# Choked throughput of an ideal orifice: the one-variable helium model

In the ideal model, the gas flow through a critical orifice does not depend on the pressure behind it, as long as that pressure stays at or below a certain fraction of the supply pressure. For an ideal gas with heat-capacity ratio $\gamma$, the choked throughput is

$$Q^*=A\,p_0\sqrt{\frac{\gamma k_BT_0}{m}}\left(\frac{2}{\gamma+1}\right)^{\frac{\gamma+1}{2(\gamma-1)}},\qquad \frac{p_2}{p_0}\le\left(\frac{2}{\gamma+1}\right)^{\frac{\gamma}{\gamma-1}} .$$

This page derives the result for helium, where the whole problem reduces to one variable and a polynomial, and then compares it with the general formula.

## Setting and conventions

Helium feeds a wafer backside-cooling line through a small round orifice. The given conditions are:

- supply pressure $p_0$ = 2 × 10⁵ Pa and supply temperature $T_0$ = 293 K, with the gas at rest
- orifice diameter $d$ = 0.1 mm, so $A=\pi d^2/4$
- atomic mass $m$ = 4.0026 amu
- pressure in the cooling line $p_2$ = 1300 Pa

All pressures are absolute. Throughput is a pressure times a volume per time. It counts atoms only if a temperature is stated, and here that temperature is $T_0$. With $\dot N$ atoms per second,

$$Q=k_BT_0\,\dot N .$$

## The model

The model has three stations: the supply (0), the throat (t) and the line (2). Its premises are:

1. The gas is ideal and monatomic, with thermal energy $\tfrac32k_BT$ per atom. Hence $\gamma=5/3$.
2. The flow is steady, inviscid and isentropic from the supply to the throat, and uniform over each cross-section.
3. The passage narrows smoothly from the supply to its exit. The exit is the throat, with area $A$, and the flow fills it.
4. If the gas leaves the throat slower than sound, its pressure there equals $p_2$. If it leaves at the speed of sound, its pressure there is at least $p_2$.

The one variable is the temperature ratio $\tau=T/T_0$.

## Everything in terms of $\tau$

**Density and pressure.** Constant entropy of a monatomic gas means constant $T^{3/2}/n$, where $n$ is the number density. Together with $p=nk_BT$ this gives

$$n=n_0\,\tau^{3/2},\qquad p=p_0\,\tau^{5/2}.$$

**Speed.** Euler's equation for steady flow is $mu\,du=-dp/n$. From the two relations above, $n=n_0(p/p_0)^{3/5}$. Integrating from the supply, where $u=0$, and writing $x$ for the running pressure ratio,

$$\frac{mu^2}{2}=k_BT_0\int_{p/p_0}^{1}x^{-3/5}\,dx=\frac52k_BT_0\left[1-\left(\frac{p}{p_0}\right)^{2/5}\right]=\frac52k_BT_0(1-\tau).$$

**Throughput.** Through a section of area $a$ pass $\dot N=nua$ atoms per second. Multiplying by $k_BT_0$ and using $n_0k_BT_0=p_0$,

$$Q=a\,p_0\sqrt{\frac{5k_BT_0}{m}}\;G(\tau),\qquad G(\tau)=\tau^{3/2}(1-\tau)^{1/2}.$$

The factor $\tau^{3/2}$ is the thinning of the gas and $(1-\tau)^{1/2}$ is its gain in speed. The two compete, and $G$ vanishes both at $\tau=1$ (no motion) and at $\tau=0$ (no gas).

## The maximum

It is easiest to differentiate the square of $G$:

$$\frac{d}{d\tau}\left[\tau^3(1-\tau)\right]=\tau^2(3-4\tau).$$

Between 0 and 1 this changes sign once, from plus to minus, at

$$\tau^*=\frac34,\qquad G(\tau^*)=\left(\frac34\right)^{3/2}\frac12=\frac{3\sqrt3}{16}.$$

The speed at this point follows from the speed formula, $u^2=5k_BT_0/(4m)$. The speed of sound $c$ at constant entropy obeys $c^2=dp/d\rho=\tfrac53k_BT/m$, with $\rho=mn$, which at $T=\tfrac34T_0$ is also $5k_BT_0/(4m)$. The largest flow per area therefore occurs at the speed of sound. For any $\tau$,

$$\frac{u^2}{c^2}=\frac{3(1-\tau)}{\tau},$$

so $\tau>3/4$ means slower than sound and $\tau<3/4$ means faster.

## Why the line pressure drops out

A maximum of $G$ alone does not prove choking. It remains to show that the throat stays at this maximum when $p_2$ is lowered further.

**Step 1: the throat cannot pass the maximum.** The same $Q$ crosses every section, so $a\,G(\tau)=A\,G(\tau_t)$. Upstream of the throat $a>A$, hence $G(\tau)<G(\tau_t)\le G(\tau^*)$. No upstream section can therefore have $\tau=3/4$. Since $\tau$ starts at 1 in the supply and changes continuously, it stays above $3/4$ all the way, and $\tau_t\ge3/4$ at the throat. The throat pressure then obeys

$$p_t\ge p^*=p_0\left(\frac34\right)^{5/2}.$$

**Step 2: compare with $p_2$.**

- For $p_2<p^*$, a throat slower than sound would need $p_t=p_2<p^*$ by premise 4, which contradicts step 1. The throat is sonic, with $\tau_t=3/4$.
- For $p_2>p^*$, a sonic throat would have $p_t=p^*<p_2$, which contradicts premise 4. The throat is slower than sound, with $p_t=p_2$.
- For $p_2=p^*$, both cases give $\tau_t=3/4$.

All cases fit in one line:

$$\tau_t=\max\left[\left(\frac{p_2}{p_0}\right)^{2/5},\ \frac34\right].$$

For $p_2\le p^*$ the line pressure has disappeared from $\tau_t$, and with it from $Q$. The choked throughput of the model is

$$Q^*=\frac{3\sqrt3}{16}\,A\,p_0\sqrt{\frac{5k_BT_0}{m}}=\frac{9}{16}\,A\,p_0\sqrt{\frac{5k_BT_0}{3m}} .$$

## Numbers for the cooling line

The critical pressure is $p^*$ = 9.74 × 10⁴ Pa, which is 0.487 of the supply pressure. The given line pressure lies below it, so the orifice is choked. In the throat the helium has a temperature of 220 K and a speed of 872 m/s.

The table applies the formula for $\tau_t$ to four line pressures at the same supply. The last row is the given operating point.

| $p_2$ (Pa) | $\tau_t$ | $p_t$ (Pa) | $u_t/c_t$ | $Q$ (Pa m³/s) |
|---|---|---|---|---|
| 1.8 × 10⁵ | 0.959 | 1.80 × 10⁵ | 0.359 | 0.523 |
| 1.4 × 10⁵ | 0.867 | 1.40 × 10⁵ | 0.678 | 0.807 |
| 5 × 10⁴ | 0.750 | 9.74 × 10⁴ | 1 | 0.890 |
| 1300 | 0.750 | 9.74 × 10⁴ | 1 | 0.890 |

In the first two rows the throat pressure follows the line pressure, and the throughput rises as $p_2$ falls. In the last two rows the throat no longer responds, and the throughput is the same.

The throughput $Q$ of the helium model is plotted against the line pressure $p_2$, with the supply held at 2 × 10⁵ Pa and 293 K and the orifice diameter at 0.1 mm. Above $p^*$ it coincides with the formula that sets $p_t=p_2$ throughout. Below $p^*$ that formula would let the throughput fall again, whereas the model stays at the maximum.

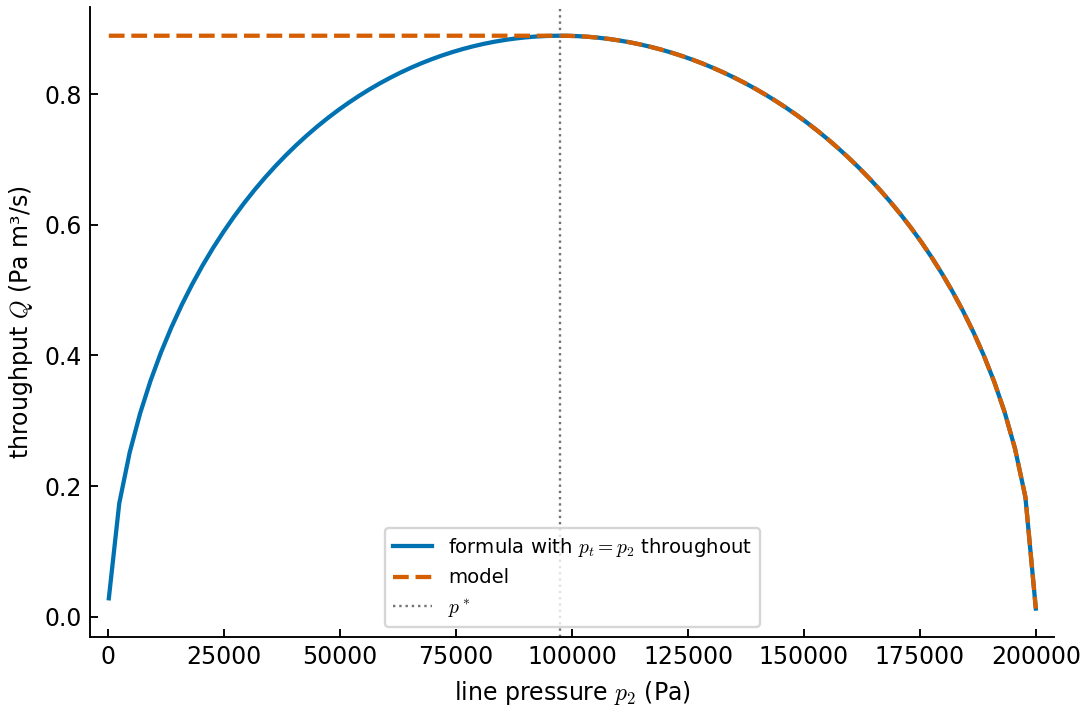

The choked value corresponds to $\dot N=Q^*/(k_BT_0)$ = 2.20 × 10²⁰ atoms per second. Counted as gas at 273.15 K and 1 atm, this is 491 standard cubic centimetres per minute. The reference temperature enters this last figure, so it must be quoted with it.

## Comparison with the general statement

For general $\gamma>1$, with constant heat capacities, the same steps apply. Constant entropy gives $n=n_0\tau^{1/(\gamma-1)}$ and $p=p_0\tau^{\gamma/(\gamma-1)}$. Euler's equation gives

$$\frac{mu^2}{2}=\frac{\gamma}{\gamma-1}k_BT_0(1-\tau),$$

and therefore

$$Q=a\,p_0\sqrt{\frac{2\gamma}{\gamma-1}\frac{k_BT_0}{m}}\;\tau^{\frac1{\gamma-1}}(1-\tau)^{\frac12}.$$

Setting the logarithmic derivative to zero,

$$\frac{1}{(\gamma-1)\tau}-\frac{1}{2(1-\tau)}=0\quad\Rightarrow\quad \tau^*=\frac{2}{\gamma+1},\qquad 1-\tau^*=\frac{\gamma-1}{\gamma+1}.$$

The left side falls steadily with $\tau$, so this is the single maximum, and the two-step argument about the throat carries over with $\tau^*$ in place of $3/4$. Inserting $\tau^*$, the square roots combine as

$$\sqrt{\frac{2}{\gamma-1}}\sqrt{\frac{\gamma-1}{\gamma+1}}=\sqrt{\tau^*},$$

and the total power of $\tau^*$ is

$$\frac12+\frac{1}{\gamma-1}=\frac{\gamma+1}{2(\gamma-1)} .$$

This is the formula at the top of the page. The model and the general statement match term by term at $\gamma=5/3$:

| Quantity | General | Helium model |
|---|---|---|
| $T_t/T_0$ when choked | $2/(\gamma+1)$ | $3/4$ |
| $p^*/p_0$ | $[2/(\gamma+1)]^{\gamma/(\gamma-1)}$ | $(3/4)^{5/2}$ |
| $Q^*/\left(Ap_0\sqrt{\gamma k_BT_0/m}\right)$ | $[2/(\gamma+1)]^{(\gamma+1)/(2(\gamma-1))}$ | $(3/4)^2=9/16$ |

**A second point on the curve.** Take a formal gas with thermal energy $\tfrac12k_BT$ per particle, so $\gamma=3$. The function to maximise is now $\sqrt{\tau(1-\tau)}$, which peaks at $\tau=1/2$ with value $1/2$. The prefactor is $\sqrt{3k_BT_0/m}$, so $Q^*=\tfrac12Ap_0\sqrt{3k_BT_0/m}$. The general exponent at $\gamma=3$ is 1 and the base is $1/2$, which gives the same result.

## Using the result

**Setting the flow.** For small changes in the choked range,

$$\frac{\delta Q^*}{Q^*}=\frac{\delta p_0}{p_0}+2\,\frac{\delta d}{d}+\frac12\frac{\delta T_0}{T_0}.$$

The atom flow $\dot N=Q^*/(k_BT_0)$ has $-\tfrac12$ in front of the temperature term instead. A warmer supply at the same pressure thus gives a larger throughput but fewer atoms per second.

**Keeping the orifice choked.** Suppose gas leaves the cooling line at a volume rate $S$, and take the gas in the line as at rest and the path from supply to line as free of heat exchange. Energy conservation then equates the enthalpy $\tfrac52k_BT$ per atom at both ends, so the gas in the line is back at $T_0$. In steady state $Q=p_2S$. Choked flow needs $p_2=Q^*/S\le p^*$, that is

$$S\ge\frac{Q^*}{p^*}=\frac{(3/4)^2}{(3/4)^{5/2}}\,A\sqrt{\frac{5k_BT_0}{3m}}=\frac{2}{\sqrt3}\,A\sqrt{\frac{5k_BT_0}{3m}} .$$

The supply pressure has cancelled. For this orifice the limit is 9.13 cm³/s, while holding the line at 1300 Pa takes 685 cm³/s. The operating point satisfies the condition, so the flow does not depend on the line pressure.